\section*{Second-layer nucleation behind a strong step-edge barrier}

An atom that lands on top of an island can step down over the edge, or it can meet a second atom there and start a new layer. The problems below derive the rate $\omega$ of the second outcome and the island radius $R_c$ at which it sets in. For a strong step-edge barrier the results are $\omega\propto F^2R^5/\nu'$ and $R_c\propto(\nu'/FN)^{1/7}$.

\subsection*{Premises and conventions}

\begin{itemize}
\item The island is a compact disc of radius $R$, one atomic layer high, on an fcc(111) surface. The nearest-neighbour spacing is $a$, the spacing of close-packed rows is $h=\sqrt3\,a/2$, and the area per surface atom is $\Omega=ah$. The radius satisfies $R\gg h$.
\item $F$ is the number of atoms deposited per unit area and unit time. Nothing evaporates.
\item $D$ is the diffusion coefficient of a single atom on the island.
\item $\nu'$ is the rate at which an atom in the outermost row of the island top steps down. An atom that has stepped down joins the island edge and does not return.
\item Two atoms that meet on the island form a stable, immobile dimer. This event is called nucleation.
\item $N$ is the number of islands per unit area of the surface, and it stays fixed while the islands grow.
\end{itemize}

Three times govern the problem: the traversal time $R^2/D$, the residence time $\tau$ of a single atom on the island, and the mean interval $\Delta t$ between arrivals on the island,
\begin{equation}
\Delta t=\frac{1}{\pi R^2F}.
\label{eq:dt}
\end{equation}

\subsection*{Problem 1: How long does an atom stay on the island?}

Find the steady density $n(r)$ of non-interacting atoms on an island of fixed radius, and from it the mean residence time. Simplify the result for a strong barrier.

\paragraph{Solution.} In the steady state deposition balances diffusion:
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)=-F .
\end{equation}
The outermost row has width $h$, so it holds $h\,n(R)$ atoms per unit length of edge. Each of them leaves at the rate $\nu'$. The outward current at the edge therefore obeys
\begin{equation}
-D\left.\frac{dn}{dr}\right|_{R}=k\,n(R),\qquad k=h\nu' .
\end{equation}
One integration, with $n$ finite at the centre, gives $dn/dr=-Fr/(2D)$. The edge condition then fixes $n(R)=FR/(2k)$, and a second integration gives
\begin{equation}
n(r)=\frac{FR}{2k}+\frac{F\,(R^2-r^2)}{4D}.
\label{eq:n}
\end{equation}
In a steady state the mean number of atoms present equals the arrival rate times the mean residence time. Dividing the integral of $n$ over the island by $\pi R^2F$ yields
\begin{equation}
\tau=\frac{R}{2h\nu'}+\frac{R^2}{8D}.
\label{eq:taufull}
\end{equation}
The barrier is called strong when $R^2/D\ll R/(2h\nu')$. The second term then drops out:
\begin{equation}
\tau=\frac{R}{2h\nu'} .
\label{eq:tau}
\end{equation}
Under the same condition the second term of Eq.~(\ref{eq:n}) is small against the first, so the density is uniform. A single atom is then found in the outermost row with probability $2\pi Rh/(\pi R^2)=2h/R$, and it leaves at the constant rate $(2h/R)\,\nu'=1/\tau$. This constant rate is what the next problem needs.

\subsection*{Problem 2: How long does the first dimer take?}

Let atoms arrive at the rate $1/\Delta t$, let each leave at the rate $1/\tau$, and let a pair on the island meet at the rate $1/t_m$. The island starts empty and its radius is held fixed. Find the mean time $T_0$ until nucleation, leaving out third arrivals while a pair is present.

\paragraph{Solution.} A pair lasts for less than $\tau/2$ on average, since either atom may leave. The chance of a third arrival during that time is below $\tau/(2\Delta t)$, so leaving it out is justified for $\tau\ll\Delta t$.

Let $T_j$ be the mean time to nucleation when $j$ atoms are present. Balancing the rates out of each state gives
\begin{equation}
\begin{aligned}
\frac{T_0-T_1}{\Delta t}&=1,\\
\frac{T_1-T_2}{\Delta t}+\frac{T_1-T_0}{\tau}&=1,\\
\frac{2\,(T_2-T_1)}{\tau}+\frac{T_2}{t_m}&=1 .
\end{aligned}
\end{equation}
The first line gives $T_0-T_1=\Delta t$. With this, the second gives $T_1-T_2=\Delta t+\Delta t^2/\tau$. The third then gives $T_2=t_m\left(1+2\Delta t/\tau+2\Delta t^2/\tau^2\right)$. Adding the three pieces yields
\begin{equation}
T_0=2\Delta t+\frac{\Delta t^2}{\tau}+t_m\left(1+\frac{2\Delta t}{\tau}+\frac{2\Delta t^2}{\tau^2}\right).
\label{eq:T0}
\end{equation}
For $\tau\ll\Delta t$ and fixed $t_m/\tau$, the terms with $\Delta t^2$ dominate, and the nucleation rate $\omega=1/T_0$ becomes
\begin{equation}
\omega=\frac{\tau}{\Delta t^2}\,\frac{1}{1+2t_m/\tau}.
\label{eq:omgen}
\end{equation}
The two factors have separate meanings. The island holds one atom for a fraction $\tau/\Delta t$ of the time, and during that time new atoms arrive at the rate $1/\Delta t$, so pairs form at the rate $\tau/\Delta t^2$. The second factor is the probability that the pair meets before either atom leaves.

\subsection*{Problem 3: The rate for a strong barrier, and what mean-field theory counts}

Take $t_m=R^2/D$ as the meeting time of the model. Evaluate $\omega$ for $t_m\ll\tau\ll\Delta t$. Then compare it with the mean-field rate, which multiplies the mean number of pairs of non-interacting atoms by the meeting rate $1/t_m$.

\paragraph{Solution.} For $t_m\ll\tau$ the last factor of Eq.~(\ref{eq:omgen}) tends to one: every pair meets. With Eqs.~(\ref{eq:dt}) and (\ref{eq:tau}),
\begin{equation}
\omega=\frac{\tau}{\Delta t^2}=\frac{\pi^2F^2R^5}{2h\nu'} .
\label{eq:omega}
\end{equation}
The diffusion coefficient has dropped out. Faster diffusion cannot produce more dimers once every pair already meets.

For the mean-field rate, the number of non-interacting atoms on the island follows a Poisson distribution with mean $\tau/\Delta t$. The mean number of pairs is then $(\tau/\Delta t)^2/2$, and
\begin{equation}
\omega_{\rm mf}=\frac{1}{2t_m}\left(\frac{\tau}{\Delta t}\right)^2=\frac{\pi^2DF^2R^4}{8h^2\nu'^2}.
\label{eq:mf}
\end{equation}
Dividing the two rates gives
\begin{equation}
\frac{\omega_{\rm mf}}{\omega}=\frac{\tau}{2t_m}=\frac{D}{4h\nu'R}.
\label{eq:ratio}
\end{equation}
This ratio is large for a strong barrier, and it has a direct reading. A pair that did not react would stay together for a time $\tau/2$ and meet $\tau/(2t_m)$ times. Mean-field theory counts each of these meetings as a nucleation, although the first one already turns the pair into a dimer.

Equation~(\ref{eq:omgen}) does reduce to Eq.~(\ref{eq:mf}) when $t_m\gg\tau$. With $t_m=R^2/D$, however, that limit contradicts the strong-barrier condition of Problem 1. Under that condition the $R^5$ law replaces the $R^4$ law.

\subsection*{Problem 4: At what radius does the second layer start?}

Each island collects all atoms deposited on an area $1/N$, and they join its edge without delay. Find the probability $P(R)$ that an island which has grown to radius $R$ still has a bare top. Define $R_c$ as the radius at which the expected number of nucleation events, $\int\omega\,dt$, reaches one.

\paragraph{Solution.} Atoms deposited on the island top also reach the edge, because the mean number waiting on top, $\tau/\Delta t$, is much smaller than one. The island area therefore grows as
\begin{equation}
\frac{d(\pi R^2)}{dt}=\frac{F\Omega}{N},\qquad\text{so}\qquad dt=\frac{2\pi NR}{F\Omega}\,dR .
\label{eq:growth}
\end{equation}
Let the radius change little during a time $\tau$. The rate $\omega$ for fixed $R$ then applies at each moment, and $dP/dt=-\omega P$. The exponent follows from Eqs.~(\ref{eq:omega}) and (\ref{eq:growth}):
\begin{equation}
\int\omega\,dt=\int_0^R\frac{\pi^2F^2r^5}{2h\nu'}\,\frac{2\pi Nr}{F\Omega}\,dr=\frac{\pi^3FN}{7h\Omega\nu'}\,R^7 .
\end{equation}
One power of $F$ has cancelled, because a higher flux also shortens the time spent at each radius. Setting the expression to one gives
\begin{equation}
R_c=\left(\frac{7h\Omega\nu'}{\pi^3FN}\right)^{1/7},\qquad P(R)=\exp\left[-\left(\frac{R}{R_c}\right)^7\right].
\label{eq:Rc}
\end{equation}

The seventh power makes the onset sharp. At $R=R_c/2$ a share of 0.78 percent of the islands carries a second-layer nucleus. At $R=5R_c/4$ a share of 0.85 percent is still bare. The mean radius at nucleation is $\int_0^\infty P\,dR=\Gamma(8/7)\,R_c$, which equals 0.935 $R_c$.

At fixed $N$ and $\nu'$ the radius $R_c$ varies with the flux as $F^{-1/7}$. Doubling $F$ then multiplies $R_c$ by 0.906.

\subsection*{Problem 5: What does the mean-field law do to a measured barrier?}

Repeat Problem 4 with $\omega_{\rm mf}$ to obtain a radius $R_{\rm mf}$. Then suppose that $R_c$ has been measured and that $\nu'$ is extracted from it with the mean-field formula. Find the resulting error in the step-edge barrier $\Delta E$, where $\nu'\propto\exp[-\Delta E/(k_BT)]$ and all other parameters are known.

\paragraph{Solution.} The integrand now contains $r^4\cdot r$, so the exponent grows as $R^6$:
\begin{equation}
\int\omega_{\rm mf}\,dt=\frac{\pi^3DFN}{24h^2\Omega\nu'^2}\,R^6,
\qquad
R_{\rm mf}=\left(\frac{24h^2\Omega\nu'^2}{\pi^3DFN}\right)^{1/6}.
\label{eq:Rmf}
\end{equation}
This radius is proportional to $\nu'^{1/3}$. To make the mean-field formula return the measured $R_c$, the true rate must be replaced by
\begin{equation}
\nu'_{\rm mf}=\nu'\left(\frac{R_c}{R_{\rm mf}}\right)^3 .
\end{equation}
The extracted barrier is then too low by
\begin{equation}
\delta E=k_BT\ln\frac{\nu'_{\rm mf}}{\nu'}=3k_BT\ln\frac{R_c}{R_{\rm mf}},
\label{eq:dE}
\end{equation}
provided that $R_c>R_{\rm mf}$.

\subsection*{Problem 6: Pt islands on Pt(111) at 400 K}

Apply the results to a model of Pt islands on Pt(111) at 400 K. The deposition rate is 0.01 monolayers per second. Check the order of the three times, and find $R_c$ and the mean-field error.

\paragraph{Parameters.} The following values are assumed, so the results belong to the model:
\begin{itemize}
\item nearest-neighbour spacing $a$: 0.28 nm;
\item island density $N$: 0.0001 per nm$^2$;
\item diffusion barrier $E_d$: 0.25 eV;
\item additional step-edge barrier $\Delta E$: 0.35 eV;
\item common prefactor $\nu_0$ of the hop and descent rates: 10 per ps.
\end{itemize}

\paragraph{Solution.} The total hop rate of an atom on the island is $\nu=\nu_0\exp[-E_d/(k_BT)]$. Independent hops of length $a$ in the six equivalent directions give a mean-square displacement $\nu a^2t=4Dt$, so that
\begin{equation}
D=\frac{\nu a^2}{4},\qquad \nu'=\nu_0\exp\left[-\frac{E_d+\Delta E}{k_BT}\right].
\end{equation}
The model values are $D$ = 0.139 nm$^2$/ns and $\nu'$ = 276 per ms. The flux is the deposition rate divided by $\Omega$, or 0.147 atoms per nm$^2$ and second.

Equation~(\ref{eq:Rc}) gives
\begin{center}
$R_c$ = 13.2 nm.
\end{center}
At this radius the islands cover 5.5 percent of the surface.

The three times at $R=R_c$ are:

\begin{center}
\begin{tabular}{lr}
Time & Value (ms)\\ \hline
traversal, $R_c^2/D$ & 0.00125\\
residence, $\tau$ & 0.0987\\
deposition interval, $\Delta t$ & 12.4
\end{tabular}
\end{center}

Each time is less than 1/20 of the next, as the derivation requires. The ratio of the first two is $2h\nu'R/D$, and that of the last two is $\pi FR^3/(2h\nu')$. Both grow with $R$, so the order also holds for all smaller radii to which the disc model applies. The time scale of growth, $R/(dR/dt)$, is 10.9 s at $R_c$. It is longer than $\tau$ by a factor above 1000, which justifies using the rate for fixed radius.

The full waiting time of Eq.~(\ref{eq:T0}) provides a further check. Integrating $1/T_0$ over the growth up to $R_c$ gives 0.968 expected nuclei, where the limiting rate gives one.

The mean-field formula, Eq.~(\ref{eq:Rmf}), puts the onset at 6.97 nm, which is too small. If the radius $R_c$ were analysed with that formula, Eq.~(\ref{eq:dE}) shows that the step-edge barrier would come out too low by 66 meV. For these model islands the second layer therefore starts at a radius set by $(\nu'/FN)^{1/7}$, and the correct counting of meetings changes both the predicted radius and the barrier inferred from it.

Replacing $\omega$ by $\omega_{\rm mf}$ in the growth integral, the step made in Problem 5, shifts the probability $P(R)$ of a bare island top as plotted here for the model islands at 400 K and 0.01 monolayers per second, with the other parameters as listed above. The mean-field curve falls at smaller radii: at $R_{\rm mf}$ it has dropped to $1/e$, while the rate $\omega$ still leaves 99 percent of the islands bare.

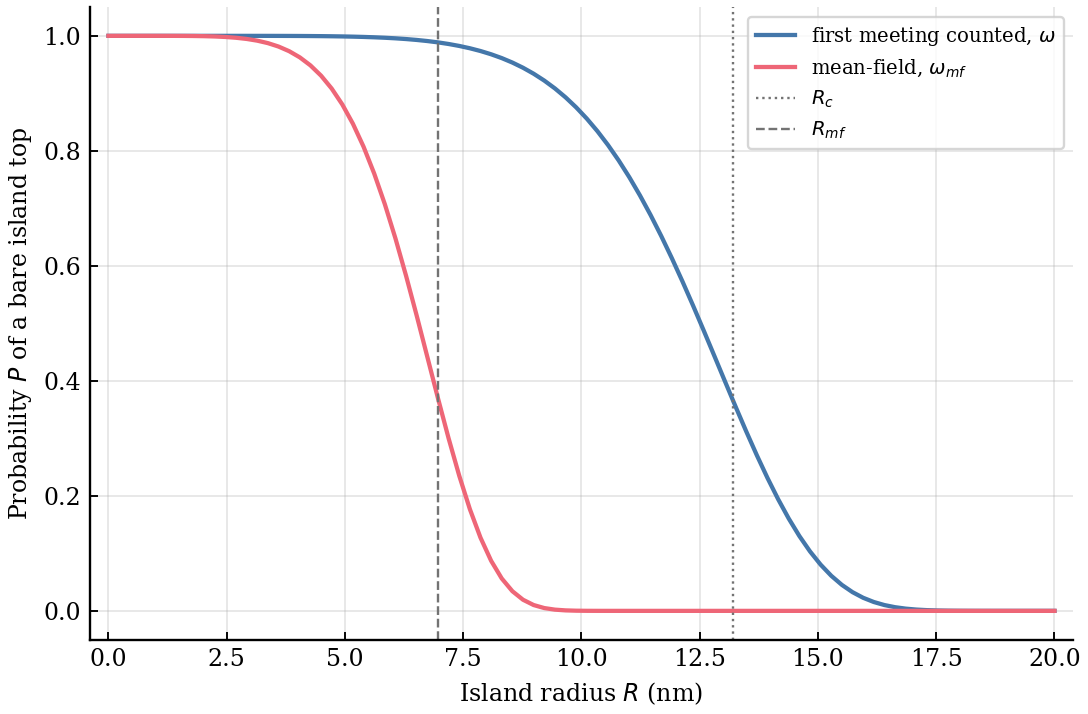

